## Ten-component gas of ⁸⁷Sr: energy to second order in the scattering length

**Lecturer:** Here is the problem. A uniform gas of ⁸⁷Sr at zero temperature has total density $n=$ 10¹⁴ cm⁻³, shared equally among $\nu=$ 10 spin components. The atomic mass is $m=$ 86.909 amu. In the model, any two atoms in different components repel through a contact interaction with the same assumed scattering length $a=$ 5 nm. Find the energy per atom through order $a^2$.

**Student:** What about two atoms in the same component?

**Lecturer:** Their wavefunction is antisymmetric in position, so it vanishes at contact and they do not interact. Each component fills a Fermi sphere of radius $k_F$:

$$n_\sigma=\frac{n}{\nu}=\frac{k_F^3}{6\pi^2},\qquad E_F=\frac{\hbar^2k_F^2}{2m}.$$

The kinetic energy per atom is $\tfrac35E_F$.

### From the ladder to the scattering length

**Student:** Then I put the contact coupling $g$ into second-order perturbation theory. The sum over intermediate momenta diverges, so the problem has no answer.

**Lecturer:** It diverges in terms of $g$. Cut the relative momentum $q$ off at $\Lambda$ and sum the ladder for two atoms in vacuum at zero energy. The sum defines the scattering length; its first two rungs are written out:

$$g_0\equiv\frac{4\pi\hbar^2a}{m}=g-g^2\int_{q<\Lambda}\frac{d^3q}{(2\pi)^3}\frac{m}{\hbar^2q^2}+\dots$$

Inverting to second order gives

$$g=g_0+g_0^2\int_{q<\Lambda}\frac{d^3q}{(2\pi)^3}\frac{m}{\hbar^2q^2}+\dots$$

We expand in $a$ at fixed $\Lambda$ and then let $\Lambda\to\infty$.

**Student:** And in the gas?

**Lecturer:** Take atoms with momenta $\mathbf k_1,\mathbf k_2$ inside the spheres of two different components. They scatter to $\mathbf k_3,\mathbf k_4$. Define

$$\mathbf P=\tfrac12(\mathbf k_1+\mathbf k_2),\quad \mathbf k=\tfrac12(\mathbf k_1-\mathbf k_2),\quad \mathbf k_{3,4}=\mathbf P\pm\mathbf q.$$

The excitation energy is $\hbar^2(q^2-k^2)/m$. With $n_i=1$ inside the Fermi sphere and 0 outside, the first two rungs of the Galitskii ladder contribute, in volume $V$,

$$\frac1V\left[g-g^2\int\frac{d^3q}{(2\pi)^3}\frac{m}{\hbar^2}\frac{(1-n_3)(1-n_4)}{q^2-k^2}\right].$$

Replacing $g$ by $g_0$ turns the bracket into

$$g_0+g_0^2\frac{m}{\hbar^2}\int\frac{d^3q}{(2\pi)^3}\left[\frac1{q^2}-\frac{(1-n_3)(1-n_4)}{q^2-k^2}\right].$$

At large $q$ the two terms in the integrand cancel to order $1/q^4$, so the integral converges.

### Why the factor is $\nu-1$

**Student:** With ten components, an atom has nine kinds of partner. Second order uses the interaction twice, so I expect $(\nu-1)^2$.

**Lecturer:** Follow the holes. The first interaction leaves one hole in component $\sigma$ and one in $\sigma'$. The second must return the gas to its ground state, and the interaction conserves the number in each component. It must therefore refill those same two holes, acting on the same two components.

**Student:** Could one atom be excited while its partner stays put?

**Lecturer:** Momentum conservation forbids that. Both orders therefore count pairs of components, $\nu(\nu-1)/2$. Dividing by the $\nu n_\sigma$ atoms per volume leaves $(\nu-1)/(2n_\sigma)$ times the energy density of one pair of components.

The first-order density is $g_0n_\sigma^2$, so

$$\frac{E_1}{N}=\frac{\nu-1}{2}g_0n_\sigma=(\nu-1)\frac{2}{3\pi}k_Fa\,E_F.$$

### The second-order integral

**Student:** The remaining integral has nine dimensions and a Pauli factor. Do I have to trust a table?

**Lecturer:** No. First use the principal-value identity

$$\mathcal P\!\int d^3q\left[\frac1{q^2}-\frac1{q^2-k^2}\right]=0.$$

It leaves $(n_3+n_4-n_3n_4)/(q^2-k^2)$ as the integrand.

**Student:** Now you have atoms scattering into occupied states.

**Lecturer:** That is a rearrangement of the same integral. After multiplication by $n_1n_2$, the term $n_1n_2n_3n_4/(q^2-k^2)$ changes sign when the initial and final pairs are exchanged, so it integrates to zero. The terms with $n_3$ and $n_4$ are equal by $\mathbf q\to-\mathbf q$. Momentum conservation also gives

$$q^2-k^2=(\mathbf k_3-\mathbf k_1)\cdot(\mathbf k_3-\mathbf k_2).$$

The second-order energy density of one pair of components is therefore

$$\mathcal E_2=g_0^2\frac{m}{\hbar^2}\frac{2k_F^7}{(2\pi)^9}J,$$

$$J=\mathcal P\!\int\frac{d^3k_1\,d^3k_2\,d^3k_3}{(\mathbf k_3-\mathbf k_1)\cdot(\mathbf k_3-\mathbf k_2)},$$

where each momentum in $J$ is in units of $k_F$ and runs over the unit ball.

**Student:** Still nine dimensions.

**Lecturer:** Stand at $\mathbf k_3$, a distance $p$ from the centre. Write $\mathbf k_1-\mathbf k_3=r\hat{\mathbf x}$ and $\mathbf k_2-\mathbf k_3=r'\hat{\mathbf y}$. Let $\mu,\mu'$ be the cosines of $\hat{\mathbf x},\hat{\mathbf y}$ relative to $\mathbf k_3$. The distance to the surface along $\hat{\mathbf x}$ is

$$R(\mu)=-p\mu+S(\mu),\qquad S(\mu)=\sqrt{1-p^2+p^2\mu^2}.$$

The radial integrals give $R^2(\mu)R^2(\mu')/(4\,\hat{\mathbf x}\cdot\hat{\mathbf y})$. The denominator is odd in each direction, so each $R^2$ contributes through its odd part, $-2p\mu S(\mu)$. The angular integrand becomes

$$\frac{p^2\mu\mu'S(\mu)S(\mu')}{\hat{\mathbf x}\cdot\hat{\mathbf y}}.$$

For the relative azimuth $\varphi$, write $\hat{\mathbf x}\cdot\hat{\mathbf y}=A+B\cos\varphi$ with $A=\mu\mu'$ and $B^2=(1-\mu^2)(1-\mu'^2)$. Then

$$\mathcal P\!\int_0^{2\pi}\frac{d\varphi}{A+B\cos\varphi}=\begin{cases}2\pi\,\mathrm{sgn}(A)/\sqrt{A^2-B^2},&|A|>|B|,\\0,&|A|<|B|.\end{cases}$$

Here $A^2-B^2=\mu^2+\mu'^2-1$. The other azimuth gives $2\pi$, and the directions of $\mathbf k_3$ give $4\pi$:

$$J=16\pi^3\int_0^1p^4dp\iint_{\mu^2+\mu'^2>1}\frac{|\mu\mu'|\,S(\mu)S(\mu')}{\sqrt{\mu^2+\mu'^2-1}}\,d\mu\,d\mu'.$$

**Student:** Three dimensions, but with square roots everywhere.

**Lecturer:** Set $\alpha=p^2(1-\mu^2)$ and $\beta=p^2(1-\mu'^2)$. The four sign quadrants are equal, and their Jacobians cancel $p^4$. The $p$ integral is then

$$\int_{\sqrt{\alpha+\beta}}^1\frac{p\,dp}{\sqrt{p^2-\alpha-\beta}}=\sqrt{1-\alpha-\beta}.$$

Thus $J=16\pi^3D$, with

$$D=\iint_{\alpha,\beta>0,\;\alpha+\beta<1}\sqrt{(1-\alpha)(1-\beta)(1-\alpha-\beta)}\,d\alpha\,d\beta.$$

**Student:** And the logarithm?

**Lecturer:** Put $\alpha=1-w$ and $\beta=wz$:

$$D=\int_0^1dz\,\sqrt{1-z}\int_0^1dw\,w^2\sqrt{1-wz}.$$

With $c=\sqrt{1-z}$ and the substitution $wz=1-u^2$, the inner integral is

$$\frac{2}{z^3}\left[\frac{1-c^3}{3}-\frac{2(1-c^5)}{5}+\frac{1-c^7}{7}\right].$$

The bracket equals

$$\frac{(1-c)^3(8+24c+48c^2+45c^3+15c^4)}{3\cdot5\cdot7}.$$

Since $z^3=(1-c)^3(1+c)^3$ and $|dz|=2c\,dc$,

$$D=\frac{4}{3\cdot5\cdot7}\int_0^1\frac{c^2(8+24c+48c^2+45c^3+15c^4)}{(1+c)^3}\,dc.$$

In terms of $y=1+c$, the integral is

$$\int_1^2\left(15y^3-45y^2+48y-18-\frac1y-\frac1{y^2}+\frac2{y^3}\right)dy=\frac{11}{2}-\ln2.$$

Hence

$$D=\frac{2(11-2\ln2)}{3\cdot5\cdot7}.$$

Multiply $\mathcal E_2$ by $(\nu-1)/(2n_\sigma)$ and insert $g_0$ and $n_\sigma$:

$$\frac{E_2}{N}=(\nu-1)\frac{6D}{\pi^2}(k_Fa)^2E_F=(\nu-1)\frac{4(11-2\ln2)}{35\pi^2}(k_Fa)^2E_F.$$

The formula for the problem is

$$\boxed{\frac EN=E_F\left\{\frac35+(\nu-1)\left[\frac{2}{3\pi}k_Fa+\frac{4(11-2\ln2)}{35\pi^2}(k_Fa)^2\right]\right\}}$$

for equal populations, equal contact scattering lengths and terms through $a^2$.

### Numbers, with units

**Student:** For $k_F$ I use the total density, then.

**Lecturer:** Use the density of one component, because each component fills its own sphere:

- $n_\sigma=n/\nu=$ 1.00 × 10¹⁹ m⁻³.
- $k_F=(6\pi^2n_\sigma)^{1/3}=$ 8.40 × 10⁶ m⁻¹.
- $k_Fa=$ 0.0420, a pure number, since m⁻¹ multiplies m.
- $E_F=\hbar^2k_F^2/(2m)=$ 2.72 × 10⁻³⁰ J, since J² s² m⁻² kg⁻¹ equals J.

The energy per atom follows term by term:

| Term | Energy per atom (J) | Fraction of $E_F$ |
|---|---:|---:|
| Kinetic | 1.63 × 10⁻³⁰ | 0.600 |
| First order in $a$ | 2.18 × 10⁻³¹ | 0.0802 |
| Second order in $a$ | 4.80 × 10⁻³³ | 0.00177 |
| Sum | 1.85 × 10⁻³⁰ | 0.682 |

**Student:** Nine partners instead of one. So this gas has nine times the first-order interaction energy of a two-component gas?

**Lecturer:** At equal $k_F$, yes. At equal total density, $n_\sigma=n/\nu$ gives

$$\frac{E_1}{N}=\frac{g_0n}{2}\left(1-\frac1\nu\right).$$

The bracket is $9/10$ for ten components and $1/2$ for two, so the ratio is $9/5$.

**Student:** Then ten components still cost more energy at the same density.

**Lecturer:** Include the kinetic energy. Two components at this density have a larger $k_F$, and the same formula gives 4.89 × 10⁻³⁰ J per atom. The ten-component gas has the lower total.

The number of components $\nu$ varies along the horizontal axis, with the total density fixed at 10¹⁴ cm⁻³ and $a=$ 5 nm; only whole values of $\nu$ are physical, and the curves connect them. As $\nu$ grows, the interaction energy per atom rises, yet the total falls. On the logarithmic energy scale you can see that the interaction stays a small part of the total throughout.

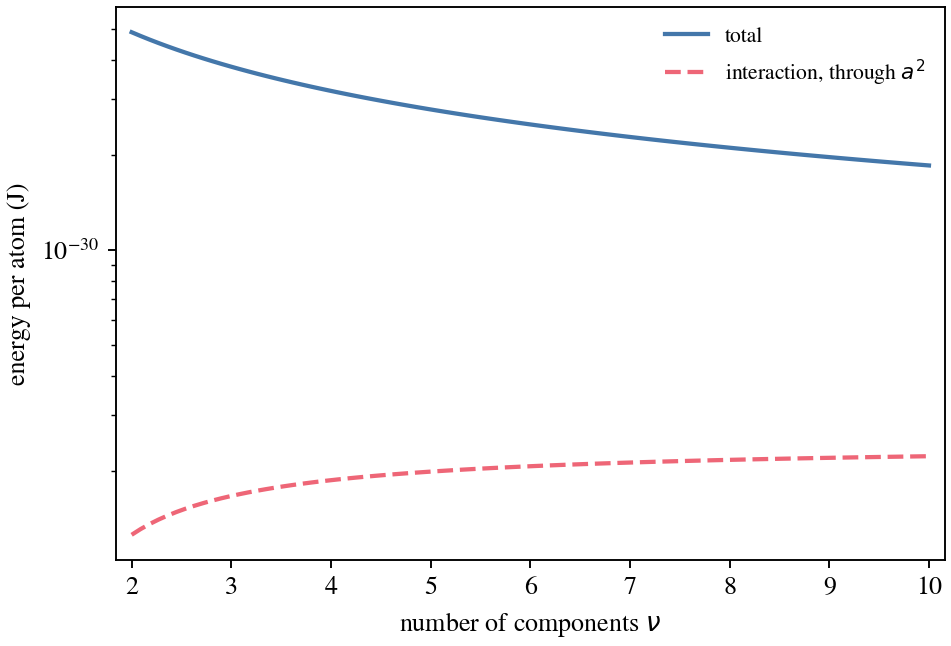

**Student:** Does the larger number of components at least make second order more important relative to first?

**Lecturer:** At fixed $k_F$ the factor $\nu-1$ cancels:

$$\frac{E_2}{E_1}=\frac{6(11-2\ln2)}{35\pi}k_Fa.$$

Here the ratio is 0.0220. The answer to the problem is $E/N=$ 1.85 × 10⁻³⁰ J, or $E/(Nh)=$ 2800 Hz after division by Planck's constant. It is the result of the contact model with the assumed scattering length.